# Recovering a hidden basis from the forces on a proton in H$_2^+$

## 1. Problem

Atomic units are used: lengths in bohr, energies in hartree, forces in hartree/bohr, Gaussian exponents in bohr$^{-2}$. The nuclei are clamped point charges and the Hamiltonian is nonrelativistic.

Two protons lie on the $z$ axis at $\pm R/2$. The electron is described by two normalised 1s Gaussians with a common exponent $\alpha$,

$$\chi_{1,2}(\mathbf r)=\left(\frac{2\alpha}{\pi}\right)^{3/4}\exp\left(-\alpha\left|\mathbf r\pm\tfrac12D\,\mathbf e_z\right|^2\right),\qquad D=R-2\delta .$$

Each centre is shifted by $\delta$ from its proton toward the midpoint. The functions are called *fixed* (to the protons) if $\delta=0$ and *floating* otherwise. Unless stated otherwise, $\alpha$ and $\delta$ stay constant when $R$ changes.

Forces refer to the proton at $+R/2$ and are positive outward. Two forces are distinguished:

- the Hellmann–Feynman force $F_{\mathrm H}$, the electrostatic force exerted by the other proton and by the computed electron density;
- the total force $F=-dE/dR$, where $E$ is the computed energy including the proton repulsion.

Three runs were made at $R=2$ with one and the same undisclosed exponent. The values below were made for this exercise and are rounded to a step $u=0.0001$. The distance $R$ carries no error.

| Run | Functions | $E$ | $F_{\mathrm H}$ | $F$ |
|---|---|---|---|---|
| I | fixed | -0.5297 | 0.0639 | 0.0146 |
| II | floating | -0.5367 | 0.0201 | not reported |
| III | floating | -0.5368 | 0.0167 | not reported |

It is given that $\alpha$ lies between 0.2 and 0.6, and that both unknown shifts lie between 0.05 and 0.5.

Tasks:

1. Explain why the two forces of run I differ, and find $\alpha$.
2. Find the shifts $\delta_{\mathrm{II}}$ and $\delta_{\mathrm{III}}$.
3. Carry the rounding errors through to these parameters.
4. Decide in which floating run the centres can have been optimised, and supply the missing total forces.

## 2. Derivative of the Hartree–Fock energy

**Premises.** The one-electron operator $\hat h$ and the nuclear repulsion $V$ depend on a parameter $x$; the electron repulsion operator does not. The spin-orbital basis functions $\chi_m$ are real, linearly independent and differentiable in $x$. The occupied orbitals $\varphi_i=\sum_mC_{mi}\chi_m$ are real, orthonormal, canonical and differentiable in $x$, and they make the energy stationary.

With $P_{mn}=\sum_iC_{mi}C_{ni}$, summed over occupied orbitals, and two-electron integrals in charge-cloud notation, the energy of the determinant is

$$E=\sum_{mn}P_{mn}h_{mn}+\frac12\sum_{mnls}P_{mn}P_{ls}\,G_{mnls}+V,\qquad G_{mnls}=(mn|ls)-(ms|ln).$$

The Fock operator $\hat f$ has the matrix $f_{mn}=h_{mn}+\sum_{ls}P_{ls}G_{mnls}$. With the overlap matrix $S_{mn}=\langle\chi_m|\chi_n\rangle$ and coefficient columns $\mathbf C_i$, stationarity and orthonormality read

$$\mathbf f\,\mathbf C_i=\varepsilon_i\,\mathbf S\,\mathbf C_i,\qquad \mathbf C_i^{\mathsf T}\mathbf S\,\mathbf C_j=\delta_{ij}.\tag{1}$$

**Eliminating the coefficient derivatives.** A prime denotes $d/dx$. Since $\partial E/\partial C_{mi}=2(\mathbf f\,\mathbf C_i)_m$, the change of the coefficients contributes to $E'$ the amount

$$2\sum_i\mathbf C_i'^{\mathsf T}\mathbf f\,\mathbf C_i=2\sum_i\varepsilon_i\,\mathbf C_i'^{\mathsf T}\mathbf S\,\mathbf C_i=-\sum_i\varepsilon_i\,\mathbf C_i^{\mathsf T}\mathbf S'\,\mathbf C_i .$$

The first step uses the eigenvalue equation in (1), the second the derivative of the normalisation condition. Define the energy-weighted density $W_{mn}=\sum_i\varepsilon_iC_{mi}C_{ni}$ and add the change of the integrals:

$$\frac{dE}{dx}=\sum_{mn}P_{mn}h_{mn}'+\frac12\sum_{mnls}P_{mn}P_{ls}\,G_{mnls}'+V'-\sum_{mn}W_{mn}S_{mn}' .\tag{2}$$

**Separating operator and basis.** In $h_{mn}'$ the derivative acts on $\hat h$ or on one of two functions. The operator part and $V'$ together give $\langle\partial\hat H/\partial x\rangle$. After summation, the two function derivatives in $h_{mn}'$ contribute equally, as do the two in $S_{mn}'$ and the four in $G_{mnls}'$. The one- and two-electron parts then combine into the Fock operator:

$$\frac{dE}{dx}=\left\langle\frac{\partial\hat H}{\partial x}\right\rangle+\Pi,\qquad \Pi=2\sum_i\sum_mC_{mi}\,\langle\chi_m'|\hat f-\varepsilon_i|\varphi_i\rangle .\tag{3}$$

$\Pi$ is the Pulay correction. Its part proportional to $\varepsilon_i$ is $-\sum_{mn}W_{mn}S_{mn}'$.

**Three sufficient conditions for $\Pi=0$.**

1. *Fully variational determinant.* If $\hat f\varphi_i=\varepsilon_i\varphi_i$ holds in the whole one-particle space, every term of $\Pi$ vanishes. Then $dE/dx=\langle\partial\hat H/\partial x\rangle$, the Hellmann–Feynman theorem.
2. *Basis closed under $d/dx$.* Equation (1) says that $\langle\chi_n|\hat f-\varepsilon_i|\varphi_i\rangle=0$ for each basis function. If every $\chi_m'$ is a linear combination of the $\chi_n$, then $\Pi=0$. A basis independent of $x$ is a special case.
3. *Hurley condition.* Let the basis depend on $x$ through parameters $t_j$, such as the positions of its centres. The Hamiltonian does not contain $t_j$, so (3) with $t_j$ in place of $x$ gives $\partial E/\partial t_j$ as a pure Pulay term. By the chain rule,

$$\Pi=\sum_j\frac{\partial E}{\partial t_j}\frac{dt_j}{dx}.\tag{4}$$

Thus $\Pi=0$ if the energy is stationary in every basis parameter that moves with $x$.

The derivative of a 1s Gaussian with respect to the position $Z$ of its centre is $2\alpha(z-Z)\chi$. This p-type function lies outside the span of $\chi_1$ and $\chi_2$. The present basis therefore fails condition 2, while condition 3 can be met by the choice of $\delta$.

## 3. Forward model

For one electron the Coulomb and exchange terms cancel on the occupied orbital, so $\hat f\varphi=\hat h\varphi$ and the two-electron sum in (2) drops out. The electron occupies the even combination

$$\varphi=\frac{\chi_1+\chi_2}{\sqrt{2(1+S)}},\qquad S=S_{12}=e^{-\alpha D^2/2}.$$

All four elements of the density matrix equal $P_{mn}=1/[2(1+S)]$, and $W_{mn}=\varepsilon P_{mn}$.

**Integrals.** The products $\chi_1^2$ and $\chi_2^2$ are unit Gaussian clouds of exponent $2\alpha$. By the Gaussian product theorem, $\chi_1\chi_2$ is $S$ times such a cloud at the midpoint. A unit cloud has, at distance $r$ from its centre, the potential and the field

$$v(r)=\frac{\operatorname{erf}(\sqrt{2\alpha}\,r)}{r},\qquad g(r)=-\frac{dv}{dr}=\frac{\operatorname{erf}(\sqrt{2\alpha}\,r)}{r^2}-2\sqrt{\frac{2\alpha}{\pi}}\;\frac{e^{-2\alpha r^2}}{r}.$$

At the centre, $v(0)=2\sqrt{2\alpha/\pi}$ and $g(0)=0$; the field starts linearly, with slope $4(2\alpha)^{3/2}/(3\sqrt\pi)$.

The kinetic integrals are $3\alpha/2$ on the diagonal and $\tfrac12\alpha(3-\alpha D^2)S$ off it. Each outer cloud is at distance $\delta=(R-D)/2$ from one proton and $R-\delta=(R+D)/2$ from the other. Writing $h_{11}=h_{22}=A$ and $h_{12}=SB$,

$$A=\frac{3\alpha}{2}-v(\delta)-v(R-\delta),\qquad B=\frac{\alpha}{2}\,(3-\alpha D^2)-2v(R/2),$$

$$\varepsilon=\frac{A+SB}{1+S},\qquad E=\varepsilon+\frac1R .\tag{5}$$

**Hellmann–Feynman force.** By reflection symmetry, moving each proton outward by $dR/2$ with the basis frozen changes the energy by $-F_{\mathrm H}\,dR$. At constant $D$ one has $\partial A/\partial R=\tfrac12[g(\delta)+g(R-\delta)]$ and $\partial B/\partial R=g(R/2)$. Hence

$$F_{\mathrm H}=\frac1{R^2}-\frac{\tfrac12\left[g(\delta)+g(R-\delta)\right]+S\,g(R/2)}{1+S}.\tag{6}$$

This is the proton repulsion less the pull of the three clouds.

**Pulay force.** The one basis parameter that moves with $R$ is $D$, and $dD/dR=1$. By (4), $F=F_{\mathrm H}+F_{\mathrm P}$ with $F_{\mathrm P}=-\partial E/\partial D$ at constant $R$. The derivatives needed in (2) are

$$\frac{\partial A}{\partial D}=\frac{g(R-\delta)-g(\delta)}{2},\qquad\frac{\partial(SB)}{\partial D}=-\alpha DS\,(B+\alpha),\qquad\frac{\partial S}{\partial D}=-\alpha DS .$$

They give

$$F_{\mathrm P}=\frac{\tfrac12\left[g(\delta)-g(R-\delta)\right]+\alpha DS\,(B+\alpha)}{1+S}-\frac{\alpha DS\,\varepsilon}{1+S}.\tag{7}$$

The first fraction comes from the differentiated functions in $h_{mn}$. The last term, with its sign, is $+\sum_{mn}W_{mn}\,\partial S_{mn}/\partial D$, the overlap term of (2) written as a force.

**Total force.** Adding (6) and (7),

$$F=\frac1{R^2}-\frac{g(R-\delta)+S\,g(R/2)-\alpha DS\,(B+\alpha-\varepsilon)}{1+S}.\tag{8}$$

The term $g(\delta)$ has cancelled: the attraction between a proton and its own cloud does no work when the two move together.

From here on $R$ has its given value, and $E$, $F_{\mathrm H}$, $F_{\mathrm P}$ and $F$ are functions of $(\alpha,\delta)$. Since $D=R-2\delta$,

$$\frac{\partial E}{\partial\delta}=2F_{\mathrm P}.\tag{9}$$

The Hurley condition for this model is therefore $F_{\mathrm P}=0$.

## 4. Inversion

A superscript labels the run of a datum, and a tilde marks an inferred value. The system is triangular: run I contains $\alpha$ alone, and each floating run adds one shift.

**Exponent.** Solve $F(\alpha,0)=F^{\mathrm I}$ with (8). On a grid over the allowed range $\partial F/\partial\alpha$ is negative, and $F$ falls from 0.1107 to -0.0468. These values bracket the datum, and the root is

$$\tilde\alpha=0.40988.$$

At this exponent the total force of run I is made up as follows.

| Contribution | Value |
|---|---|
| Hellmann–Feynman force (6) | 0.06392 |
| differentiated functions in $h_{mn}$, first term of (7) | -0.30745 |
| energy-weighted overlap term of (7) | 0.25813 |
| total force (8) | 0.01460 |

The two parts of the Pulay force have opposite signs, and each exceeds the Hellmann–Feynman force in magnitude.

Leaving out the correction means solving $F_{\mathrm H}(\alpha,0)=F^{\mathrm I}$ instead. On the same grid $F_{\mathrm H}$ falls from 0.1418 to 0.0389 and stays above the datum. That equation has no root in the allowed range.

**Second route to the exponent.** The difference of the two forces of run I is a reading of the Pulay force, $F^{\mathrm I}-F_{\mathrm H}^{\mathrm I}=-0.0493$. Equating it to (7) at $\delta=0$ gives

$$\tilde\alpha_{\mathrm P}=0.40973.$$

**Shifts.** For $k=\mathrm{II},\mathrm{III}$ solve $F_{\mathrm H}(\tilde\alpha,\delta)=F_{\mathrm H}^k$ with (6). On a grid over the allowed shifts $\partial F_{\mathrm H}/\partial\delta$ is negative, and $F_{\mathrm H}$ falls from 0.0476 to -0.0611. The roots are

$$\tilde\delta_{\mathrm{II}}=0.14005,\qquad\tilde\delta_{\mathrm{III}}=0.15182.$$

## 5. Propagation of the errors

Let $e_{\mathrm I}$ be the rounding error of $F^{\mathrm I}$, and $e_k$ that of $F_{\mathrm H}^k$. Each is at most $u/2$ in magnitude. The symbol $\Delta$ denotes inferred minus true value. All formulas of this section are of first order in $u$.

**Exponent.** With $a=\partial F(\alpha,0)/\partial\alpha=-0.344$, the error and its bound $b_\alpha$ are

$$\Delta\alpha=\frac{e_{\mathrm I}}{a},\qquad b_\alpha=\frac{u}{2|a|}=0.00015.\tag{10}$$

The second route uses a difference of two rounded numbers, whose error can reach $u$. Its slope is $\partial F_{\mathrm P}(\alpha,0)/\partial\alpha=-0.116$, so its bound is $u/|\partial F_{\mathrm P}/\partial\alpha|=0.00086$. The two estimates agree within the sum of their bounds: the Pulay force (7) accounts for the gap between the forces of run I. The estimate $\tilde\alpha$ has the smaller bound and is the one kept.

**Shifts.** Define the sensitivities at the inferred point of each floating run,

$$q_\alpha=\frac{\partial F_{\mathrm H}}{\partial\alpha},\quad q_\delta=\frac{\partial F_{\mathrm H}}{\partial\delta},\quad p_\alpha=\frac{\partial F_{\mathrm P}}{\partial\alpha},\quad p_\delta=\frac{\partial F_{\mathrm P}}{\partial\delta}.$$

| Run | $q_\alpha$ | $q_\delta$ | $p_\alpha$ | $p_\delta$ |
|---|---|---|---|---|
| II | −0.418 | −0.291 | 0.129 | 0.280 |
| III | −0.433 | −0.287 | 0.147 | 0.271 |

Linearising the equation for the shift gives $q_\alpha\Delta\alpha+q_\delta\Delta\delta_k=e_k$. With (10),

$$\Delta\delta_k=\frac{e_k}{q_\delta}-\frac{q_\alpha}{q_\delta}\,\frac{e_{\mathrm I}}{a}.\tag{11}$$

The first term is the run's own error. The second is inherited from run I and correlates the errors of the two shifts.

**Any derived quantity.** Let $Y(\alpha,\delta)$ have partial derivatives $Y_\alpha$ and $Y_\delta$. Insert (10) and (11) into $\Delta Y=Y_\alpha\Delta\alpha+Y_\delta\Delta\delta_k$ and collect the separate data errors:

$$\Delta Y=\frac{Y_\delta}{q_\delta}\,e_k+\left(Y_\alpha-Y_\delta\frac{q_\alpha}{q_\delta}\right)\frac{e_{\mathrm I}}{a}.$$

The worst case has both errors at their limits, with signs that make the terms add:

$$b_Y=\frac u2\left(\left|\frac{Y_\delta}{q_\delta}\right|+\frac1{|a|}\left|Y_\alpha-Y_\delta\frac{q_\alpha}{q_\delta}\right|\right).\tag{12}$$

Taking $Y=\delta$, $Y=F_{\mathrm P}$ and $Y=F$ in turn gives the following values, each with its bound.

| Run | $\tilde\delta$ | $F_{\mathrm P}$ | $F$ |
|---|---|---|---|
| II | 0.14005 ± 0.00038 | -0.00326 ± 0.00009 | 0.01684 ± 0.00004 |
| III | 0.15182 ± 0.00039 | -0.00001 ± 0.00009 | 0.01669 ± 0.00004 |

As a check, raise $F^{\mathrm I}$ and lower $F_{\mathrm H}^{\mathrm{III}}$, each by $u/2$, and repeat the nonlinear inversion. The shift of run III changes by 0.00039 and its Pulay force by 0.00009. Both changes reproduce (12) to within one per cent.

**Difference of the shifts.** Subtracting (11) for the two runs leaves $e_{\mathrm I}/a$ multiplied by the difference of the two ratios $q_\alpha/q_\delta$. Adding the magnitudes of the three error terms gives

$$\tilde\delta_{\mathrm{III}}-\tilde\delta_{\mathrm{II}}=0.01177\pm0.00036.$$

This bound is smaller than the sum of the separate bounds, because the inherited error moves both shifts the same way.

## 6. Testing the Hurley condition

At the inferred exponent, $F_{\mathrm P}=0$ has the root $\delta_*=0.15187$. There $p_\delta=0.271$ is positive, so by (9) the energy has a minimum, $E_*=-0.53677$.

The two forces cross at this optimum when (6) and (8) are plotted against the shift at $R=2$ and $\tilde\alpha=0.40988$; elsewhere the gap $F-F_{\mathrm H}$ is the Pulay force. The Hellmann–Feynman force falls steeply with $\delta$, which makes it a good measure of the shift, while the total force changes little. Of the two data, placed at their inferred shifts, that of run II lies to the left of the crossing and above $F$, and that of run III falls on the crossing.

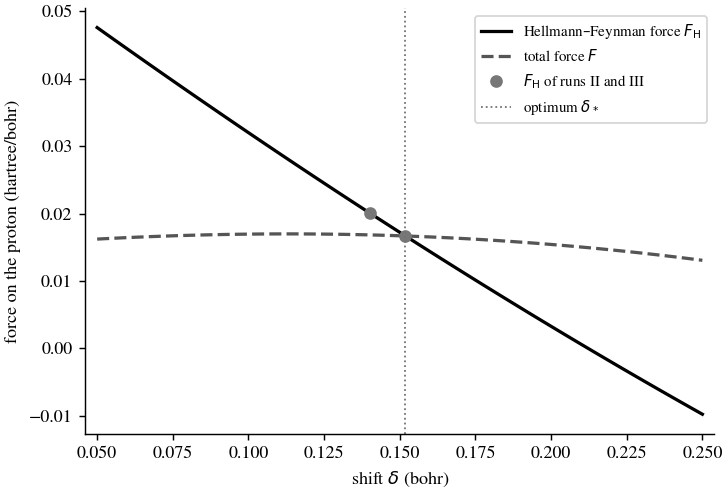

**Run II.** The inferred Pulay force is more than ten times its error bound, so the centres were not optimised. The reported $F_{\mathrm H}$ exceeds the total force by 19 per cent.

**Run III.** The inferred Pulay force is zero within its bound, so the data are consistent with optimised centres. To first order, they confine the distance of the shift from its optimum to $(|F_{\mathrm P}|+b_{F_{\mathrm P}})/p_\delta=0.00037$.

If $\delta$ is reoptimised at each $R$, then $dD/dR$ need not be 1, but in (4) it multiplies zero. The slope of the optimised energy must therefore equal the Hellmann–Feynman value. A central difference of the energies reoptimised at $R\pm0.001$ gives a force of 0.01669, and (6) gives $F_{\mathrm H}(\tilde\alpha,\delta_*)=0.01669$.

## 7. What the energies can tell

The three energies were not used in the inversion and serve as a check. Equation (5) at the inferred parameters, minus the tabulated energy, is 0.000024, -0.000031 and 0.000031 for runs I, II and III. Each residual lies within $u/2+b_E$, where $b_E$ follows from (12) for the floating runs and equals $|\partial E/\partial\alpha|\,b_\alpha$ for run I.

Now hold $\alpha=\tilde\alpha$ and try to infer a shift from an energy. Expanding about the optimum and integrating (9) gives, to leading order in $\delta-\delta_*$,

$$F_{\mathrm P}=p_\delta\,(\delta-\delta_*),\qquad E-E_*=p_\delta\,(\delta-\delta_*)^2=\frac{F_{\mathrm P}^2}{p_\delta}.\tag{13}$$

A misplaced centre enters the Pulay force in first order and the energy in second order. Three consequences follow.

- At this order the energy does not reveal the sign of $\delta-\delta_*$.
- Every shift within $w=\sqrt{u/(2p_\delta)}=0.0136$ of the optimum gives an energy within $u/2$ of $E_*$. This half-width is 35 times the bound obtained from the force in run III, and it shrinks as $\sqrt u$, whereas (12) shrinks as $u$.
- Run II lies 0.000038 above $E_*$, which is less than one rounding step. The tabulated energies of the two floating runs therefore differ by at most one step, while their Hellmann–Feynman forces differ by 34 steps.

## 8. Answer

The forces of run I differ by the Pulay force (7), and they give $\alpha=0.40988\pm0.00015$. The shifts are $\delta_{\mathrm{II}}=0.14005\pm0.00038$ and $\delta_{\mathrm{III}}=0.15182\pm0.00039$. Run III meets the Hurley condition within the errors, so its Hellmann–Feynman force is also its total force within those errors. Run II needs a Pulay correction of -0.0033, which brings its total force to 0.0168.

The data were generated from the assumed model values $\alpha=0.41$ and $\delta_{\mathrm{II}}=0.14$, with $\delta_{\mathrm{III}}=0.15180$ the optimum shift for that exponent. Each lies within the bound of its inferred value.